## Problem

A silane pigtail of internal volume $V$ is purged by pressure cycling. Each cycle consists of an evacuation to $P_L$ and a fill with nitrogen to $P_H$. After $n$ equal cycles the silane mole fraction must have fallen by a total factor $R>1$.

(a) Relate $R$ to $P_L$, $P_H$ and $n$.
(b) Find the amount of nitrogen used when $P_H$ is fixed, and when $P_L$ is fixed.
(c) Show how each amount changes with the number of cycles.
(d) Trace both trends to a single expression.
(e) Evaluate the result for a pigtail cycled between vacuum and 6 bar nitrogen.

## Premises and conventions

1. All pressures are absolute, with $0<P_L<P_H$. The gas constant is written $R_g$, to keep it apart from the dilution factor $R$.
2. The gas is ideal. At the end of each evacuation and of each fill it has the same temperature $T$.
3. The pigtail is one perfectly mixed space: at every moment of an evacuation, the gas leaving has the composition of the gas inside.
4. The nitrogen supply contains no silane. No silane enters through valves, leaks or desorption, and none reacts.
5. Before the first cycle the pigtail holds pure silane at a pressure above $P_L$, so the initial mole fraction is $y_0=1$. The mole fraction after fill number $k$ is $y_k$, and $R=y_0/y_n$.
6. The amount of purge gas $Q$ is the nitrogen admitted in the $n$ fills, in moles. The number $n$ is a positive integer.

## (a) Dilution in $n$ cycles

**Evacuation.** Let $N$ be the total amount of gas in the pigtail and $S$ the amount of silane. By premise 3, silane leaves in proportion to its mole fraction:

$$\frac{dS}{dN}=\frac{S}{N}.$$

The mole fraction $S/N$ therefore obeys

$$\frac{d}{dN}\left(\frac{S}{N}\right)=\frac{1}{N}\frac{dS}{dN}-\frac{S}{N^2}=\frac{S}{N^2}-\frac{S}{N^2}=0 .$$

Evacuation removes silane but leaves its mole fraction unchanged. At the end of the evacuation in cycle $k$, the ideal-gas law gives

$$N=\frac{P_LV}{R_gT},\qquad S=y_{k-1}\frac{P_LV}{R_gT}.$$

**Fill.** By premise 4 the amount $S$ stays constant while nitrogen enters. The total amount rises to $P_HV/(R_gT)$. Hence

$$y_k=\frac{y_{k-1}P_LV/(R_gT)}{P_HV/(R_gT)}=y_{k-1}\frac{P_L}{P_H}.$$

Every cycle multiplies the mole fraction by the same ratio. The pressure before the first evacuation does not enter, because that evacuation also ends at $P_L$ with the mole fraction unchanged. After $n$ cycles $y_n=y_0(P_L/P_H)^n$, and so

$$\boxed{R=\left(\frac{P_H}{P_L}\right)^{n}},\qquad \frac{P_H}{P_L}=R^{1/n}. \tag{1}$$

## (b) Purge gas used

One fill raises the total amount from $P_LV/(R_gT)$ to $P_HV/(R_gT)$, and all of the increase is nitrogen. The $n$ equal fills use

$$Q=\frac{n\,(P_H-P_L)\,V}{R_gT}. \tag{2}$$

Equation (1) ties the two pressures together once $R$ and $n$ are chosen. One pressure can be held fixed, and the other then follows.

**Fixed fill pressure.** Insert $P_L=P_HR^{-1/n}$ into (2):

$$\boxed{Q_H(n)=\frac{n\,P_HV}{R_gT}\left(1-R^{-1/n}\right)} \tag{3}$$

**Fixed evacuation pressure.** Insert $P_H=P_LR^{1/n}$ into (2):

$$\boxed{Q_L(n)=\frac{n\,P_LV}{R_gT}\left(R^{1/n}-1\right)} \tag{4}$$

For one and the same schedule $(n,P_L,P_H)$ the two formulas give the same amount, since both are equation (2). They differ in what happens to the other pressure when $n$ is changed.

## (c) Effect of the number of cycles

Write $L=\ln R$, which is positive because $R>1$. Then $R^{\pm1/n}=e^{\pm L/n}$, and the factors that depend on $n$ can be written as integrals:

$$n\left(1-e^{-L/n}\right)=\int_0^L e^{-u/n}\,du,\qquad n\left(e^{L/n}-1\right)=\int_0^L e^{u/n}\,du. \tag{5}$$

Both follow from the antiderivatives $-n\,e^{-u/n}$ and $n\,e^{u/n}$.

**Fixed $P_H$.** For every $u>0$, a larger $n$ makes $u/n$ smaller and $e^{-u/n}$ larger. The integration limits do not depend on $n$. The first integral therefore grows with $n$: more cycles use more nitrogen.

**Fixed $P_L$.** For every $u>0$, a larger $n$ makes $e^{u/n}$ smaller. The second integral therefore falls with $n$: more cycles use less nitrogen.

**Bounds.** On the interval $0\le u\le L$ the first integrand lies between $e^{-L/n}$ and 1, and the second between 1 and $e^{L/n}$. As $n\to\infty$ both bounding exponentials tend to 1, so both integrals tend to $L$. Together with the values at $n=1$ this gives

$$\frac{P_HV}{R_gT}\left(1-\frac1R\right)\le Q_H(n)<\frac{P_HV}{R_gT}\ln R, \tag{6}$$

$$\frac{P_LV}{R_gT}\ln R<Q_L(n)\le\frac{P_LV}{R_gT}\,(R-1). \tag{7}$$

At fixed $P_H$ the single cycle uses the least nitrogen, but it requires evacuation to $P_H/R$. If the pump can reach no lower than $P_{\min}<P_H$, equation (1) demands

$$n\ge\frac{\ln R}{\ln(P_H/P_{\min})},$$

and the smallest integer that satisfies this condition uses the least nitrogen at that fill pressure.

## (d) One expression for both trends

Equation (1) gives $n=\ln R/\ln(P_H/P_L)$. Substitution into (2) yields

$$Q=\frac{V\ln R}{R_gT}\,P_m,\qquad P_m=\frac{P_H-P_L}{\ln(P_H/P_L)}. \tag{8}$$

The quantity $P_m$ is the logarithmic mean of the two pressures. It has the integral form

$$P_m=\int_0^1 P_L\left(\frac{P_H}{P_L}\right)^{s}ds=\int_0^1P_H^{\,s}\,P_L^{\,1-s}\,ds .$$

For $0<s<1$ the integrand rises with $P_H$ and with $P_L$, so $P_m$ rises with each of them. At a required $R$, the purge gas is thus set by the mean pressure of the cycling:

- At fixed $P_H$, more cycles allow a higher $P_L$. This raises $P_m$ and $Q$.
- At fixed $P_L$, more cycles allow a lower $P_H$. This lowers $P_m$ and $Q$.

## (e) Numerical illustration

The pigtail has $V=$ 40 cm³ and is at $T=$ 295 K. The required dilution factor is $R=$ 10⁹. The reference schedule has 3 cycles with fills to $P_H=$ 6 bar.

**Reference schedule.** Equation (1) gives the evacuation pressure

$P_L=P_HR^{-1/n}=$ 6 mbar.

One complete filling of the pigtail at 6 bar contains $P_HV/(R_gT)=$ 0.00978 mol. Equation (3) then gives $Q=$ 0.0293 mol of nitrogen.

**Change to 6 cycles.** The same $R$ can be reached in two ways. Either the fill pressure stays at its reference value and the vacuum is relaxed according to (1), or the evacuation pressure stays and the fill pressure is reduced.

| Schedule | Cycles | $P_L$ / mbar | $P_H$ / mbar | Nitrogen used / mol |
|---|---|---|---|---|
| Reference | 3 | 6 | 6000 | 0.0293 |
| Same $P_H$, equation (3) | 6 | 190 | 6000 | 0.0569 |
| Same $P_L$, equation (4) | 6 | 6 | 190 | 0.00180 |

**Check by ratios.** Doubling the cycles from $n$ to $2n$ permits a factorisation. With $a=R^{-1/(2n)}$ and $b=R^{1/(2n)}$,

$$\frac{Q_H(2n)}{Q_H(n)}=\frac{2(1-a)}{1-a^2}=\frac{2}{1+a},\qquad \frac{Q_L(2n)}{Q_L(n)}=\frac{2(b-1)}{b^2-1}=\frac{2}{1+b}.$$

Here the ratios are 1.94 and 0.0613. The first exceeds 1 and the second is below 1, as part (c) requires.

How does the nitrogen use of this pigtail change as cycles are added to the reference schedule? The curves show $Q_H(n)$ at fixed $P_H=$ 6 bar and $Q_L(n)$ at fixed $P_L=$ 6 mbar, both for $R=$ 10⁹, $V=$ 40 cm³ and $T=$ 295 K; only whole numbers of cycles are actual schedules. From their common point at $n=$ 3, the amount rises when the fill pressure is kept and falls when the evacuation pressure is kept.

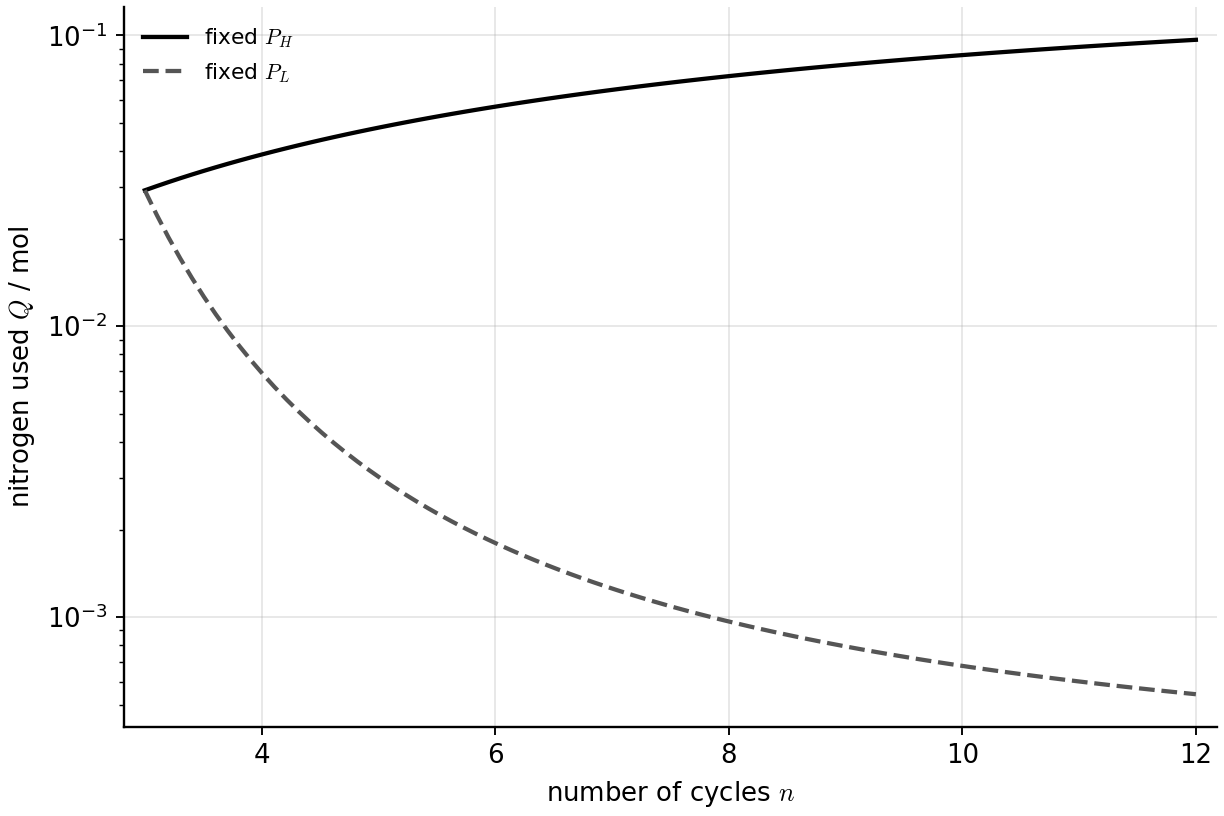

**Equal final pressure.** The third schedule ends at 190 mbar. A final top-up with nitrogen to 6 bar takes a further

$(P_H^{\rm ref}-P_H)V/(R_gT)=$ 0.00948 mol,

where $P_H^{\rm ref}$ is the reference fill pressure and $P_H$ the reduced one. The total becomes 0.0113 mol, which is still less than the reference schedule uses. The top-up adds no silane and lowers its mole fraction further, so the required dilution remains satisfied.

For this pigtail, doubling the cycles raises nitrogen use when the 6 bar fill is kept, and lowers it when the reference vacuum is kept and the fill pressure is reduced.